# Attempt frequency at the coherent-to-wall crossover

A uniaxial strip with free ends reverses through a uniform saddle when its length $L$ is below $L_c=\pi\sqrt{A/K}$, and through a wall-like saddle above it. The harmonic attempt frequency diverges as $(1-L/L_c)^{-1/2}$ when $L$ rises to $L_c$. The quartic energy of the soft mode cuts this off at an enhancement of order $\Delta^{1/4}$, where $\Delta$ is the thermal stability factor. Keeping the uniform saddle above $L_c$ gives a wrong retention time.

## Model and conventions

The strip has length $L$, cross-section $S$ and volume $V=SL$. The magnetization is uniform over the cross-section and turns in a fixed plane, at an angle $\theta(x)$ to the easy axis. With exchange stiffness $A$ and an effective anisotropy $K$ that includes the magnetostatic energy as a local term,

$$U=S\int_0^L\left[A(\partial_x\theta)^2+K\sin^2\theta\right]dx .$$

The ends are free, so $\partial_x\theta=0$ there. We assume overdamped motion with a friction coefficient $\zeta$,

$$\zeta\,\partial_t\theta=2\left(A\,\partial_x^2\theta-K\sin\theta\cos\theta\right)+\xi ,$$

where $\xi$ is white noise in equilibrium with a bath at constant temperature $T$. Define

$$w=\sqrt{A/K},\qquad s=\frac{x}{w},\qquad \ell=\frac{L}{L_c}=\frac{L}{\pi w},\qquad \Delta=\frac{KV}{k_BT},\qquad \nu=2\left(\frac{K}{\zeta}\right).$$

Primes denote $\partial_s$, and $0\le s\le\pi\ell$. We take $0<\ell<2$ and work to leading order in large $\Delta$. A stationary state obeys $\theta''=\sin\theta\cos\theta$. Small deviations from it relax at $\nu$ times the eigenvalues of

$$H=-\partial_s^2+\cos2\theta .$$

Call these eigenvalues $\mu_n$ in the well $\theta=0$ and $\lambda_n$ at the saddle, with $n=0,1,2,\dots$ The rate $r$ counts escapes from the well in both senses of rotation. For $N$ equivalent saddles of energy $U_s$, Langer's formula is

$$r=f\,e^{-U_s/k_BT},\qquad f=N\,\frac{\nu|\lambda_0|}{2\pi}\left|\prod_{n\ge0}\frac{\mu_n}{\lambda_n}\right|^{1/2},\tag{1}$$

and $f$ is the attempt frequency. The formula has three conditions:

- The barrier is high, $U_s\gg k_BT$.
- The eigenvalue $\lambda_0$ is negative and all the others are positive.
- The energy is quadratic over the thermal range of each mode.

### The model Co/Pt strip

All parameters of the strip are assumed, so the numbers below belong to the model and are not measured properties of Co/Pt. The length is 30 nm, the width 15 nm and the thickness 3 nm. The friction coefficient is 10⁻⁴ J s/m³ at every temperature. The assumed temperature laws are

$$A=A_0\left(1-\frac{T-T_0}{T_A}\right),\qquad K=K_0\left(1-\frac{T-T_0}{T_K}\right),$$

with $A_0$ = 10⁻¹¹ J/m, $K_0$ = 2 × 10⁵ J/m³, $T_A$ = 1000 K and $T_K$ = 250 K. The storage temperature is $T_0$ = 300 K.

At $T_0$ the critical length is 22.2 nm, so that $\ell=\ell_0$ = 1.35, and $\Delta$ = 65.2. Since $K$ falls faster than $A$, heating lengthens $L_c$. The strip passes through $\ell=1$ at

$$T_c=T_0+\frac{\ell_0^2-1}{\ell_0^2/T_K-1/T_A},$$

which is 431 K. Below this crossover temperature the strip is longer than $L_c$.

## The wrong attempt

**This calculation is wrong for $L>L_c$, and so is the retention time it gives.**

**Step 1.** The uniform states $\theta=\pm\pi/2$ are stationary for every length. Take them as the transition states for every length, with $N=2$ and $U_s=KV$.

**Step 2.** The modes are $\cos(n\pi x/L)$. Since $\cos2\theta$ is $+1$ in the well and $-1$ at $\theta=\pm\pi/2$,

$$\mu_n=\frac{n^2}{\ell^2}+1,\qquad \lambda_n=\frac{n^2}{\ell^2}-1 .\tag{2}$$

**Step 3.** Euler's products for the sine and the hyperbolic sine give

$$\prod_{n\ge0}\frac{\mu_n}{\lambda_n}=-\prod_{n\ge1}\frac{n^2+\ell^2}{n^2-\ell^2}=-\frac{\sinh\pi\ell}{\sin\pi\ell}.\tag{3}$$

**Step 4.** Insert the modulus of (3) and $|\lambda_0|=1$ into (1):

$$r_{\rm u}=\frac{\nu}{\pi}\sqrt{\frac{\sinh\pi\ell}{|\sin\pi\ell|}}\;e^{-\Delta}\qquad\text{(wrong for }\ell>1\text{)}.\tag{4}$$

At 300 K this gives an attempt frequency of 7.95 × 10⁹ s⁻¹ and a **wrong** retention time $1/r_{\rm u}$ of 2.57 × 10¹⁸ s.

## The symptom

**The product has the wrong sign.** All $\mu_n$ are positive, so a saddle with one unstable mode makes the product (3) negative. At the storage temperature it is positive, with the value 39.0. The modulus in Step 4 hid the sign.

**A trial path passes below the claimed barrier.** The barrier is the least value, over all reversal paths, of the highest energy on the path. Any single path therefore bounds it from above. Slide the profile $\theta=2\arctan e^{(x-X)/w}$ through the strip, with $X$ running from $+\infty$ to $-\infty$. Its exchange and anisotropy energy densities each equal $K\,\mathrm{sech}^2[(x-X)/w]$, so

$$\frac{U(X)}{KSw}=2\left[\tanh\frac{L-X}{w}+\tanh\frac{X}{w}\right].$$

The maximum lies at $X=L/2$, which gives

$$U_s\le KV\,\frac{4\tanh(\pi\ell/2)}{\pi\ell}.$$

At 300 K this bound is 59.7 $k_BT$, below the 65.2 $k_BT$ used in Step 1. The uniform state cannot be the transition state there.

## The faulty line

The fault is the second sentence of Step 1: "Take them as the transition states for every length." Being stationary does not make a state a transition state. By (2),

$$\lambda_1=\frac{1}{\ell^2}-1$$

turns negative at $\ell=1$, and at the storage temperature it is −0.452. The uniform state then has two unstable modes: the rigid rotation, and a twist in which one end leads while the other lags. This violates the second condition of (1).

The factor $\lambda_1^{-1/2}$ in (1) comes from a Gaussian integral over the twist amplitude, and that integral diverges for $\lambda_1<0$. Writing $|\lambda_1|$ treats an energy maximum along the twist as a minimum. It leaves out the lower passes on either side of that maximum.

## The mended derivation

### Below the critical length

For $\ell<1$ the uniform state has one unstable mode, and (4) is the correct harmonic rate. Its attempt frequency tends to the single-domain value $\nu/\pi$ as $\ell\to0$. As $\ell$ rises to 1, $\sin\pi\ell\simeq\pi(1-\ell)$ and

$$f\simeq\frac{\nu}{\pi}\sqrt{\frac{\sinh\pi}{\pi}}\;\left(1-\frac{L}{L_c}\right)^{-1/2}.\tag{5}$$

The divergence comes from $\lambda_1\to0$, where the twist loses its quadratic restoring energy and the third condition of (1) is violated.

### Above the critical length

Put $\theta=\pi/2+\varphi$. The stationary equation becomes the pendulum equation $\varphi''=-\sin\varphi\cos\varphi$. Its first integral is $\varphi'^2+\sin^2\varphi=m$, where $m=\sin^2\varphi_0$ and $\varphi_0$ is the angle at a free end. The solution that makes one half swing along the strip is

$$\sin\varphi=\sqrt m\;\mathrm{sn}(s+\mathcal K),\qquad \mathcal K(m)=\frac{\pi\ell}{2}.\tag{6}$$

Here sn, cn and dn are Jacobi functions of parameter $m$, and $\mathcal K(m)$ and $\mathcal E(m)$ are the complete elliptic integrals of the first and second kind. Since $\mathcal K$ increases from $\pi/2$, this wall-like state exists for $\ell>1$. A state with two half swings would need $\ell>2$. Either end can lead, in either sense of rotation, so $N=4$.

**Barrier.** The energy density is $K(\varphi'^2+\cos^2\varphi)=K(m\,\mathrm{cn}^2+\mathrm{dn}^2)$, where $m\,\mathrm{cn}^2=\mathrm{dn}^2-(1-m)$. The integral of $\mathrm{dn}^2$ over the strip is $2\mathcal E$, so

$$U_s=b\,KV,\qquad b=\frac{2\mathcal E}{\mathcal K}-(1-m).\tag{7}$$

**Unstable mode.** The operator is now $H=-\partial_s^2+m\,\mathrm{sn}^2-\mathrm{dn}^2$. Substitution gives

$$H\,\mathrm{dn}=-(1-m)\,\mathrm{dn},\qquad H\,\mathrm{sn}=m\,\mathrm{sn}.$$

Both functions have zero slope at the ends. Within the strip dn has no node and sn has one, so by Sturm's oscillation theorem they are the two lowest modes. Hence $\lambda_0=-(1-m)$ and $\lambda_1=m>0$, and this saddle has one unstable mode.

**Determinant.** Let $y$ solve $Hy=0$ with $y(0)=1$ and $y'(0)=0$. By the Gelfand–Yaglom theorem for free ends, the ratio of two determinants is the ratio of the end slopes $y'(\pi\ell)$. In the well $y=\cosh s$, with end slope $\sinh\pi\ell$.

At the saddle $y=\partial\varphi/\partial\varphi_0$. The slope $\varphi'$ vanishes at the end of the half swing, whose length depends on $m$ by (6). Differentiate this condition with respect to $\varphi_0$, using $\varphi''=\sin\varphi_0\cos\varphi_0$ at that end:

$$y'(\pi\ell)=-4m(1-m)\frac{d\mathcal K}{dm}=-2Q,\qquad Q=\mathcal E-(1-m)\mathcal K .$$

Since $\mathcal K$ increases with $m$, $Q$ is positive. The product in (1) is $-\sinh(\pi\ell)/2Q$, which has the required negative sign. The rate is

$$r_{\rm w}=\frac{2\nu}{\pi}(1-m)\sqrt{\frac{\sinh\pi\ell}{2Q}}\;e^{-b\Delta}.\tag{8}$$

The quadratic condition of (1) is taken here as $\Delta m^2\gg1$ for the twist and $\Delta(1-m)\gg1$ for the unstable mode. As $\ell$ falls to 1, $Q\simeq\pi m/4\simeq\pi(\ell-1)$, so this harmonic prefactor diverges too.

### Through the crossover

Expand about the uniform state as $\varphi=\sum_n q_n\cos(n\pi x/L)$, and write $q=q_1$ for the twist. Use $\cos^2\varphi=1-\varphi^2+\varphi^4/3-\dots$ and the averages $1/2$ and $3/8$ of the squared cosine and its fourth power. The twist alone then has the energy

$$\frac{U}{k_BT}=\Delta\left(1+\frac{\lambda_1}{2}q^2+\frac{q^4}{8}+\dots\right).$$

Near $\ell=1$ the thermal amplitudes are $q\sim\Delta^{-1/4}$ for the twist and $q_n\sim\Delta^{-1/2}$ for the other modes. The terms $\Delta q^6$ and $\Delta q^2q_nq_{n'}$ are therefore of order $\Delta^{-1/2}$. The term $\Delta q^3q_3$ is of order $\Delta^{-1/4}$, but it is odd in $q_3$ and first contributes through its square. To leading order the modes separate, with relative corrections of order $\Delta^{-1/2}$.

The mend is to replace the Gaussian integral $\sqrt{2\pi/\Delta\lambda_1}$ by the integral over the quartic energy. With $q=\Delta^{-1/4}v$, this replaces $\lambda_1^{-1/2}$ by $\Delta^{1/4}\Psi(z)$, where

$$z=\lambda_1\sqrt\Delta,\qquad \Psi(z)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-zv^2/2-v^4/8}\,dv .$$

The crossover rate is

$$r_{\times}=\frac{\nu}{\pi}\sqrt{\frac{\lambda_1\sinh\pi\ell}{\sin\pi\ell}}\;\Delta^{1/4}\,\Psi(z)\,e^{-\Delta}.\tag{9}$$

No modulus is needed, because $\lambda_1$ and $\sin\pi\ell$ change sign together. Their ratio tends to $2/\pi$ at $\ell=1$.

Equation (9) joins the two harmonic rates:

- For $z\gg1$, $\Psi\simeq z^{-1/2}$, and (9) returns to (4).
- For $z\ll-1$, the integrand has two peaks at $v^2=2|z|$, and $\Psi\simeq\sqrt{2/|z|}\,e^{z^2/2}$. Then $r_\times\simeq\sqrt2\,e^{z^2/2}r_{\rm u}$. Equation (8) has the same limit when $\Delta(\ell-1)^3\ll1$, because $|\lambda_1|\simeq m/2$ and $1-b\simeq m^2/8$.

At the critical length, $\Psi(0)=8^{1/4}\,\Gamma(1/4)/(2\sqrt{2\pi})$, where $\Gamma$ is Euler's gamma function. The attempt frequency is finite:

$$f(L_c)=\frac{\nu}{\pi}\,C\,\Delta^{1/4},\qquad C=\frac{8^{1/4}\,\Gamma(1/4)\sqrt{\sinh\pi}}{2\pi}.\tag{10}$$

The constant is $C$ = 3.30. The divergence (5) is thus cut off in the window $|z|\lesssim1$, that is $|1-\ell|\lesssim1/(2\sqrt\Delta)$, at an enhancement $C\Delta^{1/4}$ over the single-domain value.

The spike of the harmonic rate (4) at $L_c$ = 22.2 nm is absent from the crossover rate (9), which passes smoothly through 8.7 times $(\nu/\pi)\,e^{-\Delta}$ there. Both rates are plotted in this unit against the length of the model strip, at 300 K and fixed cross-section, so that $\Delta$ grows in proportion to $L$. They agree for short strips, but beyond $L_c$ the rate (9) keeps rising in this unit while the wrong rate (4) drops below it.

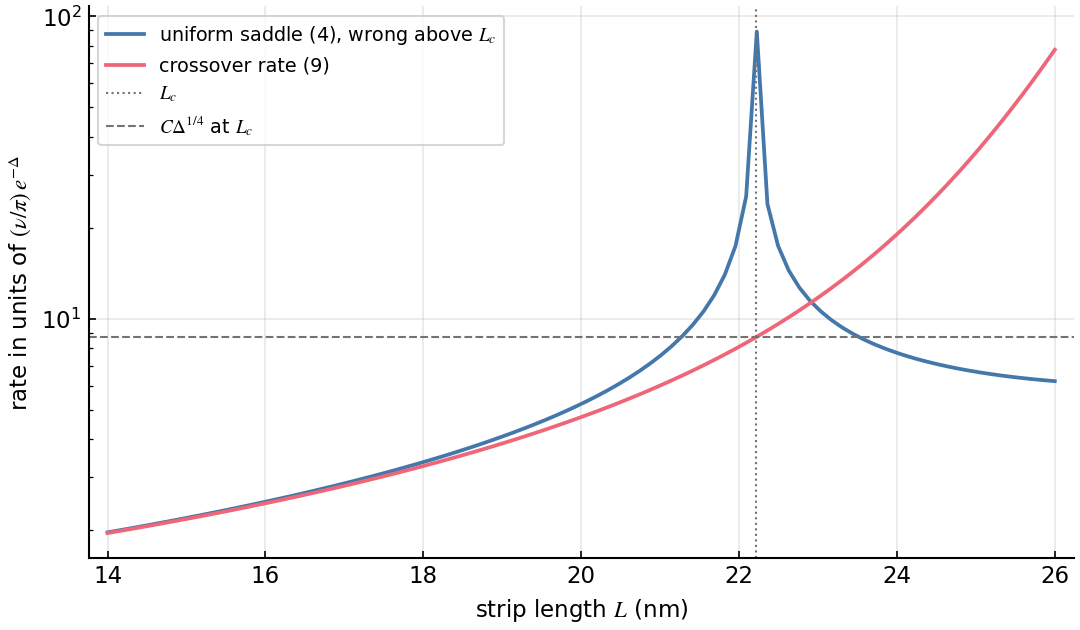

## Size of the error in the model strip

Dividing (8) and (9) by (4) gives the factor by which the attempt misses the rate:

$$\frac{r_{\rm w}}{r_{\rm u}}=(1-m)\sqrt{\frac{2|\sin\pi\ell|}{Q}}\;e^{(1-b)\Delta},\qquad \frac{r_\times}{r_{\rm u}}=\sqrt{|z|}\,\Psi(z).$$

The table takes the mended rate from (8) for $z<-z_*$ and from (9) for $|z|<z_*$, with the choice $z_*$ = 2. Each entry is the leading-order value.

| $T$ (K) | $\ell$ | $\Delta$ | $z$ | $r_{\rm u}$ (s⁻¹) | Mended rate (s⁻¹) | Equation | Mended rate over $r_{\rm u}$ |
|---|---|---|---|---|---|---|---|
| 300 | 1.35 | 65.2 | −3.65 | 3.9 × 10⁻¹⁹ | 3.5 × 10⁻¹⁶ | (8) | 900 |
| 350 | 1.24 | 44.7 | −2.33 | 2.4 × 10⁻¹⁰ | 3.1 × 10⁻⁹ | (8) | 13 |
| 400 | 1.10 | 29.3 | −0.962 | 9.9 × 10⁻⁴ | 0.0022 | (9) | 2.2 |
| 425 | 1.02 | 23.0 | −0.194 | 0.89 | 0.53 | (9) | 0.59 |
| 431 | 1 | 21.6 | 0 | infinite | 1.7 | (9) | 0 |
| 475 | 0.814 | 12.4 | 1.78 | 5600 | 5200 | (9) | 0.92 |

**Above the crossover temperature.** At 475 K the uniform state is the true saddle, and (4) agrees with (9) to within a fifth. A check of (4) at this temperature would not reveal the slip.

**At the crossover.** Equation (4) diverges, while (10) gives an attempt frequency of 4.3 × 10⁹ s⁻¹, which is 7.1 times $\nu/\pi$. Just below $T_c$, at 425 K, the rate (4) is still too high. By 400 K the error has changed direction and the rate (4) is too low.

**At the storage temperature.** Equation (6) gives $m$ = 0.730, and (7) gives a barrier of 57.6 $k_BT$, which respects the trial-path bound. The wrong attempt overstates the barrier by 7.61 $k_BT$. Mending it multiplies the Boltzmann factor by 2000 and the attempt frequency by 0.45.

The retention time of the model strip is therefore 2.9 × 10¹⁵ s, against the wrong 2.6 × 10¹⁸ s. Over a holding time $t$ of 3 × 10⁸ s, the reversal probability $rt$ (to first order in $rt$) is 1.1 × 10⁻⁷, against the wrong 1.2 × 10⁻¹⁰. Keeping the coherent saddle above $L_c$ overstates the retention time by a factor of 900.